# Spreading resistance where the channel meets a lightly doped drain

## Geometry and claim

I take the drain extension as a layer of uniform resistivity $\rho$, depth $x_j$ and width $W$. The coordinate $x\ge 0$ runs along the layer, away from the channel, and $y$ runs downwards from the top surface, with $0\le y\le x_j$. Nothing varies along the width.

Current $I$ enters through a window in the end face $x=0$, namely $0\le y\le x_c$ with $0<x_c\le x_j$. The window is an equipotential at $V_0$. The rest of the end face, the top surface and the bottom of the layer are insulating. The current leaves towards $x\to\infty$.

With $\mathbf J=-\nabla\varphi/\rho$ and $\nabla\cdot\mathbf J=0$, the potential obeys $\nabla^2\varphi=0$. Far from the window the current is uniform, so

$$\varphi\to A-\frac{\rho I}{W x_j}\,x .$$

The resistance from the window to a distant plane $x=L$ is then

$$\frac{V_0-\varphi(L)}{I}=\frac{\rho L}{W x_j}+R_{sp},\qquad R_{sp}=\frac{V_0-A}{I}.$$

This defines the excess resistance: what remains after subtracting the resistance of a layer with uniform flow from $x=0$ onwards. I want to show that

$$R_{sp}=\frac{2\rho}{\pi W}\ln\frac{1}{\sin a},\qquad a=\frac{\pi x_c}{2x_j}.$$

Below I write $s=\sin a$ and $\theta=\pi y/x_j$, so the window is $0\le\theta\le 2a$.

The problem has one solution among potentials that stay bounded at the window edge and dissipate finite power near it. Let $D$ be the difference of two solutions with the same $V_0$ and $I$. It vanishes on the window, has zero normal derivative on the insulating faces, and carries no net current, so its gradient decays at large $x$. Green's identity gives $\int|\nabla D|^2\,dx\,dy=0$. Hence $D$ is constant, and its value on the window makes it zero.

## Route 1: conformal mapping

The plan is to map the layer onto another half-strip in which the window fills the whole end face. There the flow is uniform and I can read off the potential.

**Step 1: half-strip to quadrant.** With $z=x+iy$, I set

$$t=\sinh\frac{\pi z}{2x_j}
=\sinh\frac{\pi x}{2x_j}\cos\frac{\theta}{2}+i\cosh\frac{\pi x}{2x_j}\sin\frac{\theta}{2}.$$

Both parts are positive inside the layer, so $t$ lies in the first quadrant. The boundary goes over as follows:

- The top surface $y=0$ becomes the positive real axis.
- The end face $x=0$ becomes the segment $t=i\sin(\theta/2)$, from $0$ to $i$.
- The bottom $y=x_j$ becomes the imaginary axis above $i$.

The window occupies the part from $0$ to $is$.

**Step 2: stretch.** Dividing by $s$ keeps the quadrant and moves the window edge from $is$ to $i$.

**Step 3: back to a half-strip.** I undo the first map with a new variable $F=u+iv$:

$$\sinh\frac F2=\frac1s\,\sinh\frac{\pi z}{2x_j}.$$

The image is $u>0$, $0<v<\pi$. The window is now the complete end face $u=0$. The top surface is $v=0$. The insulating remainder of the old end face and the bottom together form $v=\pi$.

**Step 4: the potential.** Since $F$ is analytic in $z$, $u$ is harmonic. It is constant on the window. On the insulating faces $v$ is constant, so by the Cauchy–Riemann equations the normal derivative of $u$ vanishes there. The solution is therefore

$$\varphi=V_0-Ku .$$

The constant $K$ follows from the current through any cross-section. Using $\partial u/\partial x=\partial v/\partial y$,

$$I=W\int_0^{x_j}\frac K\rho\frac{\partial u}{\partial x}\,dy
=\frac{WK}{\rho}\bigl[v(x_j)-v(0)\bigr]=\frac{\pi WK}{\rho},$$

so $K=\rho I/(\pi W)$.

**Step 5: the far field.** For large $x$ both hyperbolic sines reduce to half their growing exponentials:

$$\frac12e^{F/2}\to\frac1{2s}\,e^{\pi z/(2x_j)}
\quad\Longrightarrow\quad
u\to\frac{\pi x}{x_j}+2\ln\frac1s .$$

Inserting this in the potential gives

$$V_0-\varphi\to\frac{\rho I}{Wx_j}\,x+\frac{2\rho I}{\pi W}\ln\frac1s .$$

The first term is the uniform layer. The second is $V_0-A$, and division by $I$ gives the claimed $R_{sp}$.

**Current density in the window.** On $x=0$ the map reads $\sin(v/2)=\sin(\theta/2)/s$. Differentiating, I get

$$j(y)=\frac K\rho\frac{\partial v}{\partial y}
=\frac{I}{Wx_j}\,\frac{\cos(\theta/2)}{\sqrt{s^2-\sin^2(\theta/2)}} .$$

For $x_c<x_j$ it diverges as an inverse square root at the window edge, but its integral over the window is $I/W$. I keep this expression to compare with the second route.

## Route 2: cosine series and an integral equation

Here I start again from Laplace's equation and treat the window current density $j(y)$ as the unknown. No mapping is used.

**Step 1: separate variables.** The general potential with insulating top and bottom and the required far field is

$$\varphi=A-\frac{\rho I}{Wx_j}x+\sum_{n=1}^{\infty}a_n\cos(n\theta)\,e^{-n\pi x/x_j}.$$

The current density entering at $x=0$ is

$$j(y)=\frac{I}{Wx_j}+\sum_{n=1}^{\infty}\frac{n\pi a_n}{\rho x_j}\cos(n\theta),$$

and it vanishes outside the window. Multiplying by $\cos(n\theta)$ and integrating over the depth gives

$$a_n=\frac{2\rho}{n\pi}\int_0^{x_c}j(y')\cos(n\theta')\,dy'.$$

**Step 2: impose the equipotential.** For every $\theta$ in the window, $\varphi(0,y)=V_0$ requires

$$V_0-A=\frac{2\rho}{\pi}\int_0^{x_c}j(y')\sum_{n=1}^{\infty}\frac{\cos(n\theta)\cos(n\theta')}{n}\,dy'.$$

**Step 3: sum the kernel.** The real part of $-\ln(1-e^{i\psi})$ gives

$$\sum_{n=1}^\infty\frac{\cos n\psi}{n}=-\ln\left|2\sin\frac\psi2\right|,$$

for $\psi$ not a multiple of $2\pi$. I write the product of cosines as half the sum over $\psi=\theta+\theta'$ and $\psi=\theta-\theta'$, and use $2\sin\frac{\theta+\theta'}2\sin\frac{\theta-\theta'}2=\cos\theta'-\cos\theta$:

$$\sum_{n=1}^\infty\frac{\cos n\theta\cos n\theta'}{n}
=-\frac12\ln\bigl(2|\cos\theta-\cos\theta'|\bigr).$$

The condition becomes an integral equation with a logarithmic kernel:

$$V_0-A=-\frac\rho\pi\int_0^{x_c}j(y')\ln\bigl(2|\cos\theta-\cos\theta'|\bigr)\,dy'.$$

**Step 4: stretch the angle.** I introduce $\beta$, running from $0$ to $\pi$ across the window, through

$$\sin\frac\theta2=s\sin\frac\beta2 .$$

Since $\cos\theta=1-2s^2\sin^2(\beta/2)$, differences scale simply:

$$\cos\theta-\cos\theta'=s^2(\cos\beta-\cos\beta').$$

The logarithm therefore splits into $\ln s^2$ and a kernel of the original form. With $j\,dy=g(\beta)\,d\beta$ and $\int_0^\pi g\,d\beta=I/W$, I expand that kernel by the sum of Step 3:

$$V_0-A=\frac{2\rho I}{\pi W}\ln\frac1s
+\frac{2\rho}{\pi}\sum_{m=1}^\infty\frac{\cos m\beta}{m}\int_0^\pi g(\beta')\cos(m\beta')\,d\beta'.$$

**Step 5: read off the answer.** The left side does not depend on $\beta$. Each coefficient of $\cos m\beta$ with $m\ge1$ must therefore vanish, which leaves $g$ constant, $g=I/(\pi W)$. What remains is

$$V_0-A=\frac{2\rho I}{\pi W}\ln\frac1s,$$

which is again the claimed $R_{sp}$.

Converting back, $j=g\,d\beta/dy$ with

$$\frac{d\beta}{d\theta}=\frac{\cos(\theta/2)}{\sqrt{s^2-\sin^2(\theta/2)}},$$

so the density agrees with Route 1.

**How far away is far?** The series also answers this. Because $j\ge0$, each coefficient obeys $|a_n|\le 2\rho I/(n\pi W)$. The deviation $\delta\varphi$ of the potential from its far-field line is then bounded by

$$|\delta\varphi|\le-\frac{2\rho I}{\pi W}\ln\left(1-e^{-\pi x/x_j}\right).$$

The cosines average to zero over the depth. The depth-averaged potential therefore follows the far-field line at every $x>0$.

## What each route assumes

Both routes share these premises:

- The layer is ohmic, with one scalar resistivity, in steady state and without generation or recombination of carriers.
- The flow is two-dimensional, the same at every position along $W$.
- The window is an equipotential touching the top surface, and all other faces near it are insulating.
- The layer continues far enough for the flow to become uniform.

Route 1 also relies on the conformal invariance of Laplace's equation in two dimensions. It needs each boundary piece to be either an equipotential or a flow line, because those are the pieces that become straight sides $u=\text{const}$ or $v=\text{const}$. In return it gives the potential everywhere in closed form.

Route 2 relies on the rectangular cross-section, which permits separation of variables, and on the completeness of the cosines. It takes $j$ to be integrable and regular enough for the series to be integrated term by term. The density found satisfies this, since it becomes a constant in $\beta$. The equipotential condition enters at Step 2; the expression for $a_n$ before it holds for any window current density with total current $I$.

## Narrow window and numbers

For $x_c\ll x_j$, $\sin a\to a$ and

$$R_{sp}\to\frac{2\rho}{\pi W}\ln\frac{2x_j}{\pi x_c},$$

where the factor $2/\pi$ is 0.64. Since $\sin a<a$, this form lies below the full result. In the opposite limit $x_c=x_j$ the full result gives $R_{sp}=0$, as it must when the window covers the end face.

For the lightly doped drain I take a donor density of 10¹⁸ cm⁻³ and a depth of 100 nm. I assume one free electron per donor and a mobility of 250 cm² V⁻¹ s⁻¹. The resistivity $\rho=1/(qn\mu)$ of this model layer is 0.0250 Ω cm, and its sheet resistance $\rho/x_j$ is 2500 Ω per square. The width is 1000 nm.

It helps to express the excess as an added length of uniform layer,

$$\Delta L=\frac{R_{sp}Wx_j}{\rho}=\frac{2x_j}{\pi}\ln\frac1{\sin a},$$

which contains neither the doping nor the mobility. For three assumed window heights I find:

| $x_c$ (nm) | $R_{sp}$ (Ω) | narrow-window form (Ω) | $\Delta L$ (nm) |
|---|---|---|---|
| 5 | 404.5 | 404.4 | 162 |
| 20 | 186.7 | 184.0 | 74.8 |
| 50 | 55.08 | 38.39 | 22.1 |

In the first row the added length exceeds the depth of the layer. At $x=2x_j$ the bound above limits the potential's deviation from the far-field line to a fraction 7.3 × 10⁻⁴ of the spreading drop $V_0-A$ for that row.

The narrow-window form is almost indistinguishable from the full result for small windows, then drops below it and turns negative beyond $x_c$ = 63.7 nm, while the full result falls smoothly to zero as the window covers the end face. Both forms of $R_{sp}$ are plotted against the window height $x_c$, with the depth fixed at 100 nm, the width at 1000 nm and the resistivity at 0.0250 Ω cm.

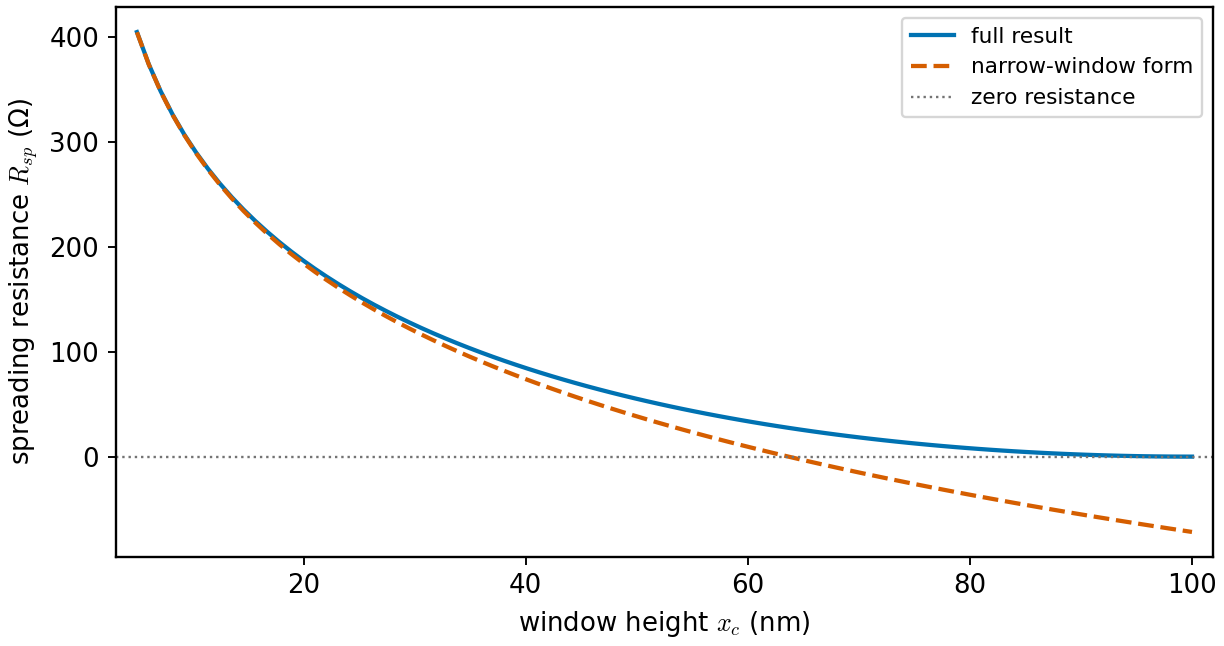

For extraction, I plot resistance against the length $L$ of the layer, with $L$ in the far region. The slope is $\rho/(Wx_j)$, the intercept at $L=0$ is $R_{sp}$, and the line reaches zero resistance at $L=-\Delta L$. Inverting the expression for $\Delta L$ gives the window height:

$$x_c=\frac{2x_j}{\pi}\arcsin\left(e^{-\pi\Delta L/(2x_j)}\right).$$

A made-up reading $\Delta L$ = 120 nm in this layer corresponds to $x_c$ = 9.70 nm.